# Testing a suppressed solid: would Si₃N₄ precipitate?

At fixed temperature $T$ and pressure $P$, equilibrium minimises the Gibbs energy $G(n)$ over amounts $n_j\ge 0$ that satisfy the element balances $\sum_j a_{ij}n_j=b_i$. Here $a_{ij}$ counts atoms of element $i$ in one formula unit of species $j$, and $\mu_j=\partial G/\partial n_j$. A *restricted* equilibrium also sets $n_s=0$ for each excluded pure solid $s$.

Premises used throughout:

- $G$ is convex, and it is differentiable at the restricted solution $n$.
- The formula vectors of the species present at $n$ (those with $n_j>0$) span the space of all element vectors.

Cover each solution until you have answered the prediction question above it.

## Problem 1. What do the multipliers mean?

Attach a multiplier $\lambda_i$ to each element balance. Find the conditions on $\mu_j$ at the restricted minimum, and show that the $\lambda_i$ are unique.

**Predict:** does an allowed solid that stays absent obey an equality or an inequality?

**Solution.** The balances are linear, so the Karush–Kuhn–Tucker conditions hold at the minimum. For allowed species,

$$\mu_j=\sum_i a_{ij}\lambda_i\ \ (n_j>0),\qquad \mu_j\ge\sum_i a_{ij}\lambda_i\ \ (n_j=0).$$

An absent species obeys an inequality, because its amount can only increase. If two sets of multipliers satisfied the equalities, their difference would be orthogonal to the formula vector of every species present. Those vectors span the space, so the difference is zero.

Thus $\lambda_i$ is the chemical potential of element $i$ per mole of atoms. The excluded solids have imposed no condition on it.

## Problem 2. What happens when a little solid appears?

Define the precipitation affinity per mole of formula units,

$$A_s=\sum_i a_{is}\lambda_i-\mu_s .$$

Find the initial slope of $G$ when an amount $\xi$ of excluded solid $s$ forms from the species present.

**Predict:** which sign of $A_s$ makes $G$ fall?

**Solution.** By the spanning premise there are numbers $\nu_j$, nonzero only for species present, with $\sum_j a_{ij}\nu_j=a_{is}$. Change each $n_j$ to $n_j-\nu_j\xi$ and set $n_s=\xi$. The balances still hold, and for small $\xi>0$ all amounts remain nonnegative. Then

$$\left.\frac{dG}{d\xi}\right|_{0}=\mu_s-\sum_j\nu_j\mu_j=\mu_s-\sum_i a_{is}\lambda_i=-A_s .$$

A positive affinity makes $G$ fall, so the restricted solution is then not a full equilibrium. Hence $A_s\le0$ for every excluded solid is *necessary*.

## Problem 3. Is the test also sufficient?

Suppose $A_s\le0$ for every excluded solid. Show that no feasible state $n'$, however distant and with any mixture of solids, has a lower $G$.

**Predict:** which premise turns a statement about slopes into one about distant states?

**Solution.** Convexity does. A convex function lies on or above its tangent plane:

$$G(n')\ge G(n)+\sum_j\mu_j\,(n'_j-n_j).$$

Both states satisfy the same balances, so $\sum_j\sum_i a_{ij}\lambda_i(n'_j-n_j)=0$. Subtract this from the last sum. The terms of species present vanish by Problem 1, leaving

$$G(n')-G(n)\ \ge\sum_{\text{allowed, absent}}\Big(\mu_j-\sum_i a_{ij}\lambda_i\Big)n'_j-\sum_{\text{excluded}}A_s\,n'_s .$$

The first sum is nonnegative by Problem 1. The second, with its minus sign, is nonnegative by assumption. Therefore $G(n')\ge G(n)$, and together with Problem 2:

> The restricted solution is also a full equilibrium if and only if $A_s\le0$ for every excluded pure solid.

**An ideal gas with pure solids.** With gas mole fractions $x_j$, gas potentials are $\mu_j=g_j+RT\ln(x_jP/p^\circ)$, and each pure solid has constant $\mu_s=g_s$. Since $G=\sum_j n_j\mu_j$, the height above the tangent plane is

$$G(n')-G(n)-\sum_j\mu_j(n'_j-n_j)=RT\sum_{\text{gas}}n'_j\ln\frac{x'_j}{x_j}\ \ge 0 .$$

The inequality follows from $\ln t\ge1-1/t$ and from the mole fractions summing to one. This model therefore meets the tangent condition when all its gas species are present at $n$.

## Problem 4. What is the affinity of Si₃N₄?

Take an ideal gas of SiH₄, NH₃, H₂ and N₂. Crystalline Si is allowed and crystalline Si₃N₄ is excluded. Set the potentials of Si(s), and of H₂ and N₂ at the standard pressure $p^\circ$, to zero at the working temperature. Then $g_j$ is a standard Gibbs energy of formation. Express $A$ for Si₃N₄, assuming that Si(s) is present.

**Predict:** will the SiH₄ pressure appear explicitly?

**Solution.** Silicon and nitrogen have $\lambda_{\rm Si}=\mu_{\rm Si(s)}=0$ and $\lambda_{\rm N}=\tfrac12\mu_{\rm N_2}$. Therefore

$$A=3\lambda_{\rm Si}+4\lambda_{\rm N}-g_{\rm Si_3N_4}=-g_{\rm Si_3N_4}+2RT\ln\frac{x_{\rm N_2}P}{p^\circ}.$$

The SiH₄ pressure does not appear, because solid silicon fixes $\lambda_{\rm Si}$. The hydrides give the same value through $3\mu_{\rm SiH_4}+4\mu_{\rm NH_3}-12\mu_{\rm H_2}-g_{\rm Si_3N_4}$, since each of their potentials is a sum of the same multipliers.

## Problem 5. Does the suppressed nitride pass the test?

The gas is at 1000 K and 100 Pa, with $p^\circ$ = 10⁵ Pa. The feed holds $r$ = 4 mol NH₃ per mole of SiH₄. The model uses these assumed formation energies at the working temperature:

| Species | Assumed $g_j$ (kJ/mol) |
|---|---|
| SiH₄ | 130 |
| NH₃ | 60 |
| Si₃N₄(s) | −400 |

Find the restricted equilibrium and the affinity.

**Predict:** does the logarithm in Problem 4 help or hinder precipitation here?

**Solution.** Write $h=x_{\rm H_2}$, $u=\sqrt{x_{\rm N_2}}$ and $\pi_P=P/p^\circ$. With Si(s) present, the conditions $\mu_{\rm SiH_4}=2\mu_{\rm H_2}$ and $\mu_{\rm NH_3}=\tfrac12\mu_{\rm N_2}+\tfrac32\mu_{\rm H_2}$ give

$$x_{\rm SiH_4}=\pi_P e^{-g_{\rm SiH_4}/RT}h^2,\qquad x_{\rm NH_3}=\pi_P e^{-g_{\rm NH_3}/RT}\,u\,h^{3/2}.$$

Two equations remain. The mole fractions sum to one, and all N and H atoms are in the gas:

$$h+u^2+x_{\rm SiH_4}+x_{\rm NH_3}=1,\qquad \frac{2u^2+x_{\rm NH_3}}{2h+3x_{\rm NH_3}+4x_{\rm SiH_4}}=\frac{r}{4+3r}.$$

The first is a quadratic for $u$ at given $h$. Inserting its positive root in the second leaves one equation for $h$, whose numerical solution gives:

| Gas species | Mole fraction |
|---|---|
| H₂ | 0.800 |
| N₂ | 0.200 |
| NH₃ | 2.35 × 10⁻⁷ |
| SiH₄ | 1.04 × 10⁻¹⁰ |

Per mole of SiH₄ fed, the hydrogen balance gives 10.0 mol of gas. The silicon balance then leaves 1.00 mol of Si(s). This amount is positive, which confirms the assumption that Si(s) is present.

The N₂ partial pressure is 20.0 Pa, below $p^\circ$, so the logarithmic term is negative and hinders precipitation. It contributes −142 kJ/mol, and the total is

$A$ = **258 kJ per mole of Si₃N₄**.

Since $A>0$, the restricted solution is not the full equilibrium of this model. Admitting the crystal lowers $G$.

## Problem 6. Can you confirm the verdict and find where it flips?

Starting from Problem 5, convert Si(s) and N₂ into $\xi$ = 0.3 mol of Si₃N₄ per mole of SiH₄ fed, holding the other amounts fixed. Find the drop in $G$. Then find how far $g_{\rm Si_3N_4}$ must rise for the restricted solution to pass.

**Predict:** is the drop larger or smaller than $A\xi$?

**Solution.** The reaction is $3\,\mathrm{Si(s)}+2\,\mathrm{N_2}\to\mathrm{Si_3N_4(s)}$, and both reactants suffice for this step. The ideal-gas equality of Problem 3 gives

$$G(0)-G(\xi)=A\xi-RT\sum_{\text{gas}}n'_j\ln\frac{x'_j}{x_j}.$$

The subtracted term is nonnegative, so the drop cannot exceed $A\xi$. Numerically, $A\xi$ is 77.51 kJ and the drop is 76.83 kJ, both per mole of SiH₄ fed. The finite step confirms the verdict.

Now raise $g_{\rm Si_3N_4}$ by $\delta$. The solid is excluded, so the restricted composition and its multipliers stay fixed, and the affinity becomes $A-\delta$. The test is passed when

$$\delta\ge A,$$

that is, from a rise of 258 kJ/mol upward. The affinity is thus both the initial driving force for precipitation and the Gibbs-energy penalty per mole of solid that would just remove it.

Only the curve with $A>0$ dips below zero; the threshold curve leaves zero with a horizontal tangent, and the one with $A<0$ rises from the start. Plotted is the change in $G$ when Si(s) and N₂ form $\xi$ mol of Si₃N₄, for three values of $g=g_{\rm Si_3N_4}$ at and around the threshold. The temperature is held at 1000 K, the pressure at 100 Pa and the feed ratio at $r$ = 4, with the other formation energies as in Problem 5.

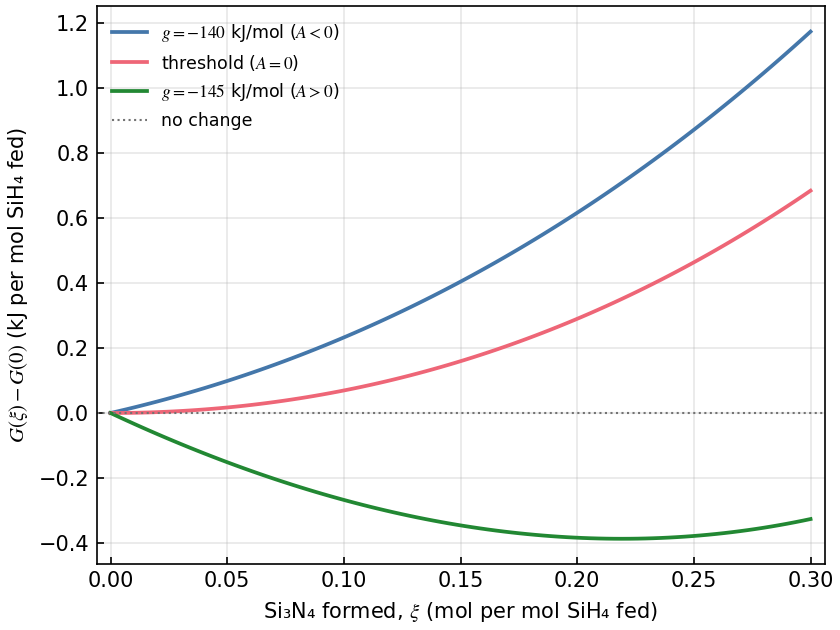

